\section{Logarithmic programming transient of a cylindrical storage sheet}

\subsection{Cell, conventions and result}

A cylindrical memory cell has a channel surface at radius $r_c$, a coaxial gate at $r_g>r_c$, and insulating layers between them. Electrons are stored on a thin cylindrical sheet at $r_s$, with $r_c<r_s<r_g$. The permittivity $\varepsilon(r)$ is constant within each layer and equals $\varepsilon_t$ in the tunnel layer, which touches the channel. Each permittivity includes the vacuum factor $\varepsilon_0$.

The field $E(r)$ is counted positive when it points inward, from gate to channel; $E$ without an argument is its value in the tunnel layer at $r_c$. The voltage $V>0$ is the gate potential relative to the channel, less the flat-band voltage. It is constant during the pulse. The stored charge per unit length is $-\lambda$, with $\lambda\ge 0$ and $\lambda=0$ at $t=0$. The injected current density has magnitude
\begin{equation}
J(E)=A E^2 e^{-B/E},\qquad A,B>0,
\label{eq:law}
\end{equation}
and refers to unit area of the channel surface. All injected electrons are stored on the sheet and stay there.

Two sums describe the geometry:
\begin{equation}
S=\int_{r_c}^{r_g}\frac{dr}{\varepsilon(r)\,r},\qquad
S_2=\int_{r_s}^{r_g}\frac{dr}{\varepsilon(r)\,r}.
\label{eq:sums}
\end{equation}
A layer section from $a$ to $b$ with permittivity $\varepsilon_i$ contributes $\ln(b/a)/\varepsilon_i$. The layer that holds the sheet is divided at $r_s$, and its outer section alone enters $S_2$.

With $E_0=V/(\varepsilon_t r_c S)$, the field and the threshold shift after a time $t$ are
\begin{equation}
e^{B/E(t)}=e^{B/E_0}+\frac{A B S_2}{\varepsilon_t S}\,t,
\label{eq:result}
\end{equation}
\begin{equation}
\Delta V_T=\varepsilon_t r_c S\,(E_0-E).
\label{eq:shift}
\end{equation}
The threshold voltage is the gate voltage at which the channel reaches a fixed surface potential and a fixed surface charge.

\subsection{First derivation: flux balance and a differential equation}

Let $F(r)=r\,\varepsilon(r)E(r)$ be the inward electric flux per unit length and per radian. Gauss's law makes $F$ constant wherever there is no free charge, including across an uncharged interface. A cylinder just outside the sheet encloses the additional charge $-\lambda$, so the inward flux is larger there by $\lambda/(2\pi)$:
\begin{equation}
F(r)=
\begin{cases}
\varepsilon_t r_c E, & r_c<r<r_s,\\[2pt]
\varepsilon_t r_c E+\lambda/(2\pi), & r_s<r<r_g.
\end{cases}
\end{equation}
The potential rises outward at the rate $E(r)=F(r)/(\varepsilon r)$. Integration from channel to gate gives
\begin{equation}
V=\varepsilon_t r_c S E+\frac{\lambda S_2}{2\pi}.
\label{eq:voltage}
\end{equation}
For $\lambda=0$ this yields the stated $E_0$.

A unit length of channel has area $2\pi r_c$. Since every injected electron is stored,
\begin{equation}
\frac{d\lambda}{dt}=2\pi r_c J(E).
\label{eq:charge}
\end{equation}
Differentiating \eqref{eq:voltage} at constant $V$ and inserting \eqref{eq:charge} gives
\begin{equation}
\frac{dE}{dt}=-\kappa J(E),\qquad \kappa=\frac{S_2}{\varepsilon_t S}.
\label{eq:ode}
\end{equation}
The explicit factor $r_c$ has cancelled, since it multiplies both the injecting area and the flux that belongs to a given surface field; $S$ still depends on $r_c$. With \eqref{eq:law}, separation of the variables leads to
\begin{equation}
-\int_{E_0}^{E}\frac{e^{B/E'}}{E'^2}\,dE'=\kappa A t .
\end{equation}
Because $d(e^{B/E'})/dE'=-B\,e^{B/E'}/E'^2$, the left side is $(e^{B/E}-e^{B/E_0})/B$. Multiplication by $B$ gives \eqref{eq:result}.

For the threshold shift, compare the empty and the charged cell at threshold. Both have the same channel surface potential and the same surface charge, hence the same field at $r_c$. Equation \eqref{eq:voltage} then requires the gate voltage to be higher by $\lambda S_2/(2\pi)$ in the charged cell. During the pulse the same equation gives $\lambda S_2/(2\pi)=V-\varepsilon_t r_c S E=\varepsilon_t r_c S(E_0-E)$, which is \eqref{eq:shift}.

\subsection{Second derivation: energy, reciprocity and packets of charge}

This route finds the induced channel charge from two electrostatic theorems and obtains the elapsed time by bounding the duration of finite charge packets. It solves no differential equation in time.

\paragraph{Empty cell.} Let $\phi(r)$ be the potential, with $\phi(r_c)=0$ and $\phi(r_g)=V$. The field energy per unit length is $W=\pi\int\varepsilon r\,\phi'^2dr$. The Cauchy--Schwarz inequality gives
\begin{equation}
V^2=\left(\int_{r_c}^{r_g}\phi'\,dr\right)^2
\le \int_{r_c}^{r_g}\varepsilon r\,\phi'^2dr\int_{r_c}^{r_g}\frac{dr}{\varepsilon r},
\end{equation}
so that $W\ge\pi V^2/S$. Equality holds for $\phi'=V/(S\varepsilon r)$. By Dirichlet's principle, the charge-free potential in a linear dielectric with fixed electrode potentials minimises $W$, so this is the potential of the empty cell. Equating the minimum to $CV^2/2$ gives the capacitance per unit length $C=2\pi/S$. The channel therefore carries $-2\pi V/S$, and the potential at the sheet is $V(S-S_2)/S$.

\paragraph{Charged sheet between grounded electrodes.} Let the gate and the channel now be at zero potential, with charge $-\lambda$ on the sheet and induced charges $q_g$ and $q_c$ on the electrodes. Green's reciprocity theorem equates two sums: the charges of this state times the potentials of the empty cell, and the charges of the empty cell times the potentials of this state. The second sum vanishes, because the electrodes are grounded here and the sheet is uncharged in the empty cell. Hence
\begin{equation}
-\lambda V\frac{S-S_2}{S}+q_gV=0,\qquad
q_c=\lambda-q_g=\lambda\frac{S_2}{S}.
\end{equation}
The second relation uses the neutrality of the two facing electrode surfaces and the sheet together.

Superposition gives the channel charge during programming,
\begin{equation}
Q_c=-\frac{2\pi}{S}\left(V-\frac{\lambda S_2}{2\pi}\right).
\label{eq:qc}
\end{equation}
At threshold $Q_c$ has a fixed value, so $V$ must rise by $\Delta V_T=\lambda S_2/(2\pi)$. The surface field follows from $Q_c=-2\pi r_c\varepsilon_tE$. Insertion into \eqref{eq:qc} yields $\Delta V_T=\varepsilon_t r_cS(E_0-E)$, in agreement with \eqref{eq:shift}.

\paragraph{Duration of a packet.} Put $y=e^{B/E}$, so that $E=B/\ln y$. Choose a final field $E_f<E_0$ and divide the interval from $y_0=e^{B/E_0}$ to $y_f=e^{B/E_f}$ into $n$ equal steps $h$. The levels are $y_k=y_0+kh$ and $E_k=B/\ln y_k$. To lower the field from $E_k$ to $E_{k+1}$, the sheet must receive the packet
\begin{equation}
\Delta\lambda_k=\frac{2\pi\varepsilon_t r_cS}{S_2}(E_k-E_{k+1}).
\end{equation}
The current law \eqref{eq:law} increases with $E$, since its derivative is $A(2E+B)e^{-B/E}>0$. While the packet arrives, the current density thus lies between $J(E_{k+1})$ and $J(E_k)$. Its duration $\tau_k$ obeys
\begin{equation}
\frac{E_k-E_{k+1}}{\kappa J(E_k)}\le\tau_k\le
\frac{E_k-E_{k+1}}{\kappa J(E_{k+1})},\qquad \kappa=\frac{S_2}{\varepsilon_tS}.
\label{eq:bounds}
\end{equation}
In terms of the levels,
\begin{equation}
E_k-E_{k+1}=\frac{B\ln(y_{k+1}/y_k)}{\ln y_k\,\ln y_{k+1}},\qquad
J(E_k)=\frac{AB^2}{y_k(\ln y_k)^2}.
\end{equation}
The inequalities $h/y_{k+1}\le\ln(y_{k+1}/y_k)\le h/y_k$ turn \eqref{eq:bounds} into
\begin{equation}
\frac{h}{\kappa AB\,R_k}\le\tau_k\le\frac{h\,R_k}{\kappa AB},\qquad
R_k=\frac{y_{k+1}\ln y_{k+1}}{y_k\ln y_k}.
\end{equation}
Since $y_k\ge y_0>1$, every $R_k$ satisfies
\begin{equation}
1\le R_k\le R=\left(1+\frac{h}{y_0}\right)\left(1+\frac{h}{y_0\ln y_0}\right).
\end{equation}

\paragraph{Total time.} Summation over the $n$ packets, with $nh=y_f-y_0$, gives
\begin{equation}
\frac{y_f-y_0}{\kappa AB\,R}\le t\le\frac{(y_f-y_0)R}{\kappa AB}.
\end{equation}
For fixed $y_f$ and $n\to\infty$, $h\to0$ and $R\to1$. Both bounds meet at $t=(y_f-y_0)/(\kappa AB)$, which is \eqref{eq:result}. Equal increments of $e^{B/E}$ therefore take equal times.

\subsection{Logarithmic form and a model cell}

Define
\begin{equation}
b=\frac{B}{E_0},\qquad t_0=\frac{\varepsilon_tS}{ABS_2}e^{b},\qquad
L=\ln\left(1+\frac{t}{t_0}\right).
\end{equation}
Taking the logarithm of \eqref{eq:result} gives $B/E=b+L$. With $V=\varepsilon_tr_cSE_0$, the shift becomes
\begin{equation}
\Delta V_T=V\frac{L}{b+L},\qquad
\frac{d\Delta V_T}{dL}=\frac{Vb}{(b+L)^2}.
\label{eq:log}
\end{equation}
The shift starts as $VL/b$ for $L\ll b$, and its slope against $L$ falls as programming proceeds. At fixed $V$, $r_c$, $S$ and $\varepsilon_t$, moving the sheet toward the gate reduces $S_2$, lengthens $t_0$ and lowers the shift reached in a given time.

Consider a rectangular pulse of 20~V and 10~$\mu$s on a model oxide--nitride--oxide cell with an assumed flat-band voltage of zero. The assumed channel radius is 25~nm. From the channel outward, the assumed thicknesses are 6~nm of tunnel oxide, 6~nm of nitride and 8~nm of blocking oxide. The assumed relative permittivities are 3.9 for both oxides and 7.5 for the nitride. The sheet is assumed to lie at mid-thickness of the nitride. The assumed current parameters are $A=$~1~$\mu$A\,V$^{-2}$ and $B=$~24~V\,nm$^{-1}$.

These inputs give $\varepsilon_0S=$~0.129 and $\varepsilon_0S_2=$~0.0615. The initial field is 1.59~V\,nm$^{-1}$, with $b=$~15.1 and $t_0=$~10.8~ns. At the end of the pulse the field has fallen to 1.09~V\,nm$^{-1}$. The model shifts at three times within the pulse are:

\begin{center}
\begin{tabular}{cc}
\hline
$t$ ($\mu$s) & $\Delta V_T$ (V)\\
\hline
0.1 & 2.68\\
1 & 4.63\\
10 & 6.24\\
\hline
\end{tabular}
\end{center}

The second factor of ten in time adds less than the first. The final shift corresponds to 0.165 stored electrons per nm$^2$ of sheet area, from $\lambda=2\pi\Delta V_T/S_2$ divided by $2\pi r_s$ and the elementary charge.

How long does the threshold shift follow its initial form $VL/b$? The plot compares this form with the full result for the model cell at a fixed $V=$~20~V, with all cell parameters as above. The two curves nearly coincide up to $t_0$ and then separate, until at 10~$\mu$s the initial form gives 9.06~V against the full shift of 6.24~V.

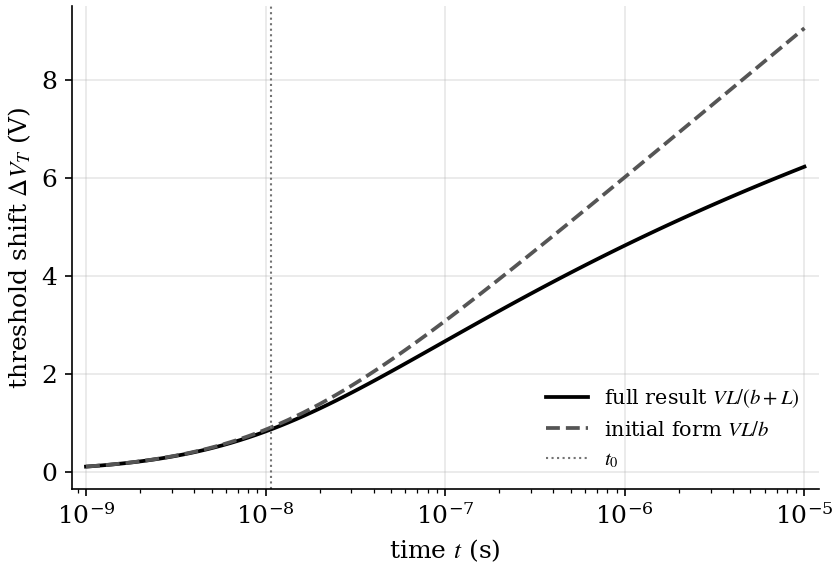

\subsection{What each route assumes}

Both routes assume coaxial symmetry without axial variation, an equipotential channel surface and constant $V$. Both treat the charge as continuous, place all of it at $r_s$, and exclude loss from the sheet and other trapped charge. Both take the current to follow \eqref{eq:law} with the instantaneous field at $r_c$. The threshold formula further assumes that the stored charge is unchanged between the pulse and the reading, and that threshold means the same channel surface state before and after programming.

The first route uses Gauss's law across the sheet and a differentiable $E(t)$. Up to \eqref{eq:ode} it holds for any current law $J(E)$; the closed form comes from the integral of the particular law \eqref{eq:law}.

The second route uses a linear dielectric response, through Dirichlet's principle, reciprocity and superposition. Its time bounds need a positive current that increases with field, which \eqref{eq:law} supplies. The equal durations in the limit $h\to0$ follow from the particular form of that law.